# Dose ripple of a Gaussian-spot grid: the assumption that each spot lands on its grid point

Equal Gaussian spots of standard deviation $s$ on a square grid of pitch $p$ give a relative dose ripple of amplitude

$$A=2\exp\left(-\frac{2\pi^2s^2}{p^2}\right)$$

along each axis, up to exponentially smaller harmonics. This result assumes that each spot is centred on its grid point. When the spots are displaced, the first correction is linear in the displacements, and for independent random displacements it lacks the exponential factor that makes $A$ small.

For spots with $s$ = 10 nm on a multibeam grid with $p$ = 20 nm, $A$ is 1.44 %. In a model with an assumed root-mean-square (rms) placement error of 0.5 nm per axis, the displacements add an rms dose fluctuation of 2.82 %.

## Premises and conventions

- The grid points are $\mathbf R_{\mathbf n}=p\,(n_x,n_y)$ with integer $n_x,n_y$. The grid is infinite and every pixel is exposed.
- Every spot carries the same charge $Q$ and has the same circular Gaussian profile, with standard deviation $s$ along each axis.
- The doses of the spots add. Dose means the expected incident charge per area for given spot positions, so electron counting noise and scattering in the sample are not part of it.
- Spot $\mathbf n$ is centred at $\mathbf R_{\mathbf n}+\mathbf u_{\mathbf n}$. The assumption under examination is $\mathbf u_{\mathbf n}=0$; the other premises are kept throughout.
- The amplitude of a sinusoidal component is half its peak-to-peak value.

The normalised Gaussian of width $t$ and its Fourier transform are

$$g_t(\mathbf r)=\frac{e^{-r^2/2t^2}}{2\pi t^2},\qquad \hat g_t(\mathbf k)=\int g_t(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^2r=e^{-t^2k^2/2}.$$

Dividing the dose by its nominal value $Q/p^2$ gives the relative dose

$$d(\mathbf r)=p^2\sum_{\mathbf n}g_s(\mathbf r-\mathbf R_{\mathbf n}-\mathbf u_{\mathbf n}).\tag{1}$$

## Where the assumption enters

For a smooth, rapidly decaying function $\varphi$, the Poisson summation formula reads

$$p^2\sum_{\mathbf n}\varphi(\mathbf r-\mathbf R_{\mathbf n})=\sum_{\mathbf G}\hat\varphi(\mathbf G)\,e^{i\mathbf G\cdot\mathbf r},\tag{2}$$

where $\mathbf G=(2\pi/p)(m_x,m_y)$ with integer $m_x,m_y$. Setting $\mathbf u_{\mathbf n}=0$ is the step that gives (1) the form of the left side of (2). The Gaussian factorises in $x$ and $y$, so the ideal dose is $d_0=f_s(x)f_s(y)$ with

$$f_t(x)=1+2\sum_{m\ge1}e^{-2\pi^2m^2t^2/p^2}\cos\frac{2\pi mx}{p}.\tag{3}$$

The term $m=1$ is the ripple of amplitude $A$. The second harmonic has amplitude $A^4/8$, here 5.35 × 10⁻⁹, and the product of the two first harmonics has amplitude $A^2$, here 2.07 × 10⁻⁴.

Let an overbar denote the average over one grid cell. By Parseval's theorem, the rms ripple $\rho_t$ of an ideal grid of spots of width $t$ obeys

$$\rho_t^2=\overline{\left[f_t(x)f_t(y)-1\right]^2}=\Big(1+2\sum_{m\ge1}e^{-4\pi^2m^2t^2/p^2}\Big)^2-1.\tag{4}$$

This gives $\rho_s=A\,(1+A^2/8+\dots)$. To leading order, $A$ is therefore both the amplitude along one axis and the rms ripple of the two-dimensional pattern.

The role of the assumption shows in the transform of (1):

$$\hat d(\mathbf k)=p^2\,e^{-s^2k^2/2}\sum_{\mathbf n}e^{-i\mathbf k\cdot\mathbf R_{\mathbf n}}\,e^{-i\mathbf k\cdot\mathbf u_{\mathbf n}}.\tag{5}$$

The Gaussian is a low-pass filter acting on the pattern of spot centres. Without displacements, the sum vanishes at every $\mathbf k$ that is not one of the vectors $\mathbf G$. The lowest nonzero wavenumber left is $2\pi/p$, where the filter transmits the fraction $A/2$. The small ripple thus rests on two things: the filter at $2\pi/p$, and the cancellation between spots for $0<k<2\pi/p$. Displacements that vary from spot to spot can spoil the cancellation at wavenumbers where the filter transmits more, as they do in the three cases below.

## The first correction

For $|\mathbf u_{\mathbf n}|\ll s$, a Taylor expansion of (1) gives $d=d_0+\delta d$ to first order, with

$$\delta d(\mathbf r)=-p^2\sum_{\mathbf n}\mathbf u_{\mathbf n}\cdot\nabla g_s(\mathbf r-\mathbf R_{\mathbf n}).\tag{6}$$

Each term adds dose on the side towards which the spot has moved and removes the same charge from the other side. A displacement $\mathbf u$ common to all spots gives $\delta d=-\mathbf u\cdot\nabla d_0$, a translation of the ideal pattern that leaves its amplitude unchanged. The size of the correction therefore depends on how the displacements vary across the grid, and three cases are evaluated below.

### A displacement wave

Let the columns be displaced along $x$ by $u_{\mathbf n}=a\sin(qn_xp)$, with $0<q<\pi/p$. Write $\gamma(x)$ for the normalised one-dimensional Gaussian of width $s$. The one-dimensional form of (2), applied to $\gamma(x)e^{-iqx}$, gives

$$p\sum_{n_x}e^{iqn_xp}\,\gamma(x-n_xp)=\sum_{m}e^{-s^2k_m^2/2}\,e^{ik_mx},\qquad k_m=q+\frac{2\pi m}{p},$$

where $m$ runs over all integers. Taking the imaginary part and differentiating with respect to $x$, as (6) requires, yields

$$\delta d=-a\,f_s(y)\sum_m k_m\,e^{-s^2k_m^2/2}\cos k_mx.\tag{7}$$

For $qs\ll1$ the term $m=0$, averaged over $y$, is $-aq\cos qx$. This is minus the gradient of the displacement, which is the first-order relative change in the number of spots per area.

Averaged over $y$, a component of wavenumber $k$ has amplitude $a|k|e^{-s^2k^2/2}$. This is largest at $|k|=1/s$, where it equals $a/(s\sqrt e)$. The term $m=0$ can reach that maximum if $s>p/\pi$, which holds in our setting; the corresponding wavelength $2\pi s$ is 62.8 nm.

For an assumed $a$ = 0.5 nm at this wavelength, the term $m=0$ has amplitude 3.03 %, or 2.11 times $A$. The term $m=-1$ adds a component of amplitude 1.08 % at a wavelength of 29.3 nm, and the term $m=1$ has amplitude 0.00390 %.

### Alternating columns

Let even columns move by $+a$ and odd columns by $-a$ along $x$. This describes two interleaved sets of columns with a relative offset error of $2a$, and it can be summed to all orders in $a$.

Each set is an ideal grid of pitch $2p$ along $x$ and supplies half the mean dose. The sets have their origins at $x=a$ and $x=p-a$. By Poisson summation, the component $e^{ij\pi x/p}$ has the coefficient

$$\tfrac12\,b_j\left[e^{-ij\pi a/p}+(-1)^je^{ij\pi a/p}\right],\qquad b_j=e^{-j^2\pi^2s^2/2p^2}.$$

Combining the terms $j$ and $-j$, so that the sums run over positive $j$, gives

$$\frac{d}{f_s(y)}=1+2\sum_{j\ \mathrm{odd}}b_j\sin\frac{j\pi a}{p}\sin\frac{j\pi x}{p}+2\sum_{j\ \mathrm{even}}b_j\cos\frac{j\pi a}{p}\cos\frac{j\pi x}{p}.\tag{8}$$

The term $j=2$ is the original ripple multiplied by $\cos(2\pi a/p)$, a change of second order in $a$. The term $j=1$ is a new ripple of period $2p$ with amplitude

$$B=2\,e^{-\pi^2s^2/2p^2}\sin\frac{\pi a}{p}=2\left(\frac A2\right)^{1/4}\sin\frac{\pi a}{p}.\tag{9}$$

It is of first order in $a$, and its exponent is one quarter of that in $A$. For the same assumed $a$ = 0.5 nm, $B$ is 4.57 %, or 3.18 times $A$, while the original ripple is multiplied by 0.988. The amplitude $B$ reaches $A$ when $\sin(\pi a/p)=(A/2)^{3/4}$, that is, at $a$ = 0.157 nm.

### Independent random displacements

Let every Cartesian component of every $\mathbf u_{\mathbf n}$ be an independent Gaussian variable with zero mean and standard deviation $\sigma$. Angle brackets denote the average over these variables. Equation (6) then gives $\langle\delta d\rangle=0$. Cross terms between different spots vanish in the mean square, leaving

$$\langle\delta d^2\rangle=\sigma^2p^4\sum_{\mathbf n}\left|\nabla g_s(\mathbf r-\mathbf R_{\mathbf n})\right|^2.$$

This sum runs over the undisplaced grid, so (2) applies to it. The summand follows from $|\nabla g_s|^2=r^2g_s^2/s^4$ and $g_s^2=g_{s/\sqrt2}/(4\pi s^2)$. Multiplication by $r^2$ becomes $-\nabla_{\mathbf k}^2$ under the Fourier transform, so the transform of $|\nabla g_s|^2$ is $(1-s^2k^2/4)\,e^{-s^2k^2/4}/(4\pi s^4)$. Hence

$$\langle\delta d^2\rangle=\varepsilon_1^2\sum_{\mathbf G}\left(1-\frac{s^2G^2}{4}\right)e^{-s^2G^2/4}\,e^{i\mathbf G\cdot\mathbf r},\tag{10}$$

with

$$\boxed{\varepsilon_1=\frac{p\,\sigma}{2\sqrt\pi\,s^2}}\tag{11}$$

The cell average keeps the term $\mathbf G=0$, so $\varepsilon_1$ is the first-order rms fluctuation over the field. It falls as a power of $s$, whereas $A$ falls exponentially in $s^2$.

For the assumed $\sigma$ = 0.5 nm, $\varepsilon_1$ is 2.82 %. The local rms value from (10) is 1.75 % on a grid point, where the gradient of the spot belonging to that point vanishes. Midway between four grid points it is 3.32 %.

## The random case to all orders

The mean and the cell-averaged variance can be found without expanding in $\sigma$, which fixes the error of (11).

Averaging a spot over its displacement convolves two Gaussians, so $\langle g_s(\mathbf r-\mathbf u)\rangle=g_S(\mathbf r)$ with $S^2=s^2+\sigma^2$. The mean dose is therefore $f_S(x)f_S(y)$, with ripple amplitude

$$A_\sigma=A\,e^{-2\pi^2\sigma^2/p^2}.\tag{12}$$

The spots are independent, so their variances add:

$$\operatorname{Var}d=p^4\sum_{\mathbf n}\left[\left\langle g_s(\mathbf r-\mathbf R_{\mathbf n}-\mathbf u_{\mathbf n})^2\right\rangle-g_S(\mathbf r-\mathbf R_{\mathbf n})^2\right].$$

The cell average turns the grid sum into $p^{-2}$ times an integral over the plane. A displacement does not change that integral, and $\int g_t^2\,d^2r=1/(4\pi t^2)$. The cell-averaged variance $\varepsilon^2$ is thus

$$\varepsilon^2=\frac{p^2}{4\pi}\left(\frac1{s^2}-\frac1{S^2}\right),\qquad\text{so}\qquad\varepsilon=\frac{\varepsilon_1}{\sqrt{1+\sigma^2/s^2}}.\tag{13}$$

The first-order value is too high by the fraction $\sigma^2/2s^2$ to leading order, which is 0.125 % for $\sigma$ = 0.5 nm.

The fluctuation has zero mean at each point, so its cross term with the mean ripple vanishes. The total rms deviation $E$ from the nominal dose is given by

$$E^2=\overline{\left\langle(d-1)^2\right\rangle}=\rho_S^2+\varepsilon^2.\tag{14}$$

## Size of the correction in our setting

The table evaluates (11) to (14) for $s$ = 10 nm, $p$ = 20 nm and four assumed values of $\sigma$. Without displacements, $E$ is 1.438 %.

| $\sigma$ (nm) | Mean ripple $A_\sigma$ (%) | First order $\varepsilon_1$ (%) | All orders $\varepsilon$ (%) | Total $E$ (%) |
|---|---|---|---|---|
| 0.1 | 1.438 | 0.5642 | 0.5642 | 1.544 |
| 0.5 | 1.421 | 2.821 | 2.817 | 3.155 |
| 1 | 1.369 | 5.642 | 5.614 | 5.778 |
| 2 | 1.181 | 11.28 | 11.06 | 11.13 |

At $\sigma$ = 0.5 nm the mean ripple is lower than $A$ by 1.23 % of its value, yet the total deviation is 2.19 times that of the ideal grid. Replacing $s$ by $S$ in the ripple formula accounts for the first effect and omits the term $\varepsilon^2$ in (14), so here it predicts a more uniform dose when the dose is in fact less uniform.

Setting $\varepsilon_1=A$ gives the placement error at which the first correction equals the ideal ripple:

$$\sigma_*=\frac{4\sqrt\pi\,s^2}{p}\,e^{-2\pi^2s^2/p^2}.\tag{15}$$

In our setting $\sigma_*$ is 0.255 nm, or 1.27 % of the pitch. Within this model, $A$ describes the rms nonuniformity of the dose when $\sigma\ll\sigma_*$. That is a stricter condition than the $\sigma\ll s$ used for the expansion, since $s/\sigma_*$ is 39.2.

## Consequences for spot width, pitch and passes

The next table keeps $p$ = 20 nm and $\sigma$ = 0.5 nm and compares our spot width with three assumed alternatives.

| $s$ (nm) | $A$ (%) | $\varepsilon$ (%) | $\varepsilon/A$ |
|---|---|---|---|
| 8 | 8.50 | 4.40 | 0.518 |
| 10 | 1.44 | 2.82 | 1.96 |
| 12 | 0.164 | 1.96 | 11.9 |
| 14 | 0.0126 | 1.44 | 114 |

The logarithmic derivative of $\varepsilon_1/A$ with respect to $s$ is $4\pi^2s/p^2-2/s$, so the ratio grows with $s$ for $s>p/(\sqrt2\,\pi)$. In this range it passes through 1 at $s$ = 9.08 nm. For wider spots, ours included, the placement term is the larger of the two.

The ideal ripple $A$ falls ever more steeply on a logarithmic scale as the spots widen, while the fluctuation $\varepsilon$ from (13) falls only about as $1/s^2$ and is soon the larger. Both are plotted against $s$ at $p$ = 20 nm, with $\varepsilon$ for the assumed $\sigma$ = 0.1, 0.5 and 2 nm. The vertical line marks $\varepsilon_1=A$ at $s$ = 9.08 nm for $\sigma$ = 0.5 nm; a smaller placement error only moves the crossing to wider spots.

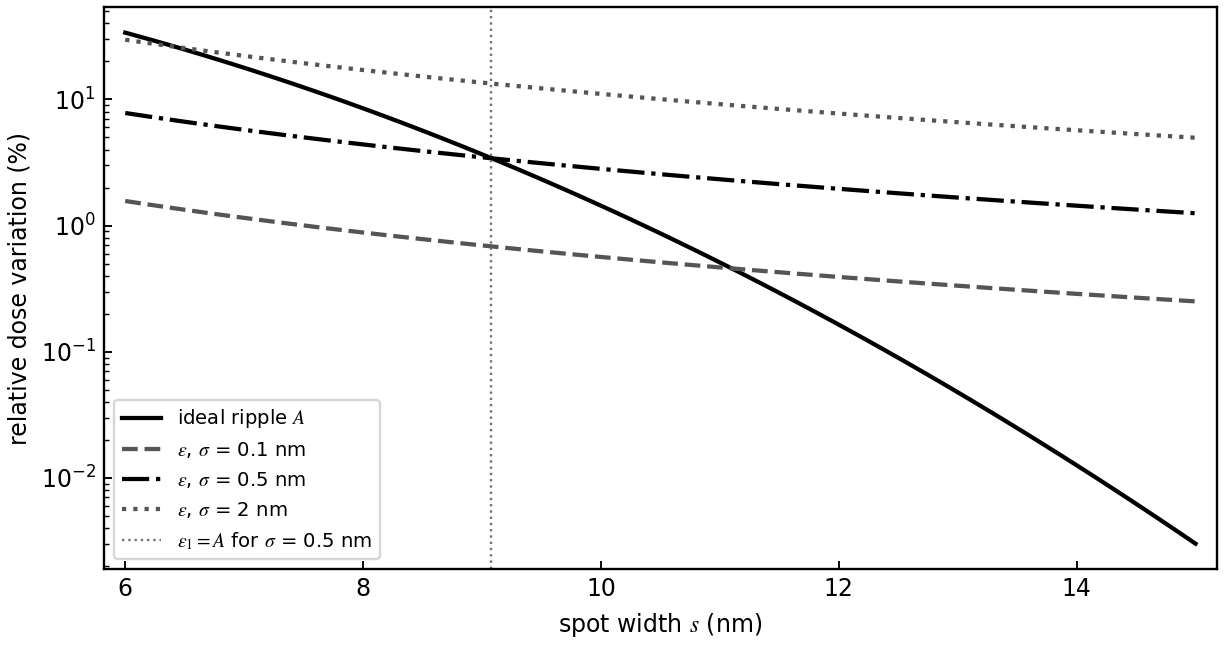

Halving the pitch at fixed $s$, $\sigma$ and nominal dose replaces $A$ by $A^4/8$, but by (13) it reduces $\varepsilon$ by a factor of just 2.

Finally, let the field be written in $M$ passes on the same grid, each with charge $Q/M$ per spot. If each spot has the same displacement in every pass, (1) is unchanged. If the displacements are independent from pass to pass, $d$ is the average of $M$ independent patterns: its mean is unchanged and $\varepsilon$ becomes $\varepsilon/\sqrt M$. Bringing the fluctuation below $A$ then requires $M>(\varepsilon/A)^2$. With the assumed $\sigma$ = 0.5 nm this bound is 3.84, so 4 passes are needed.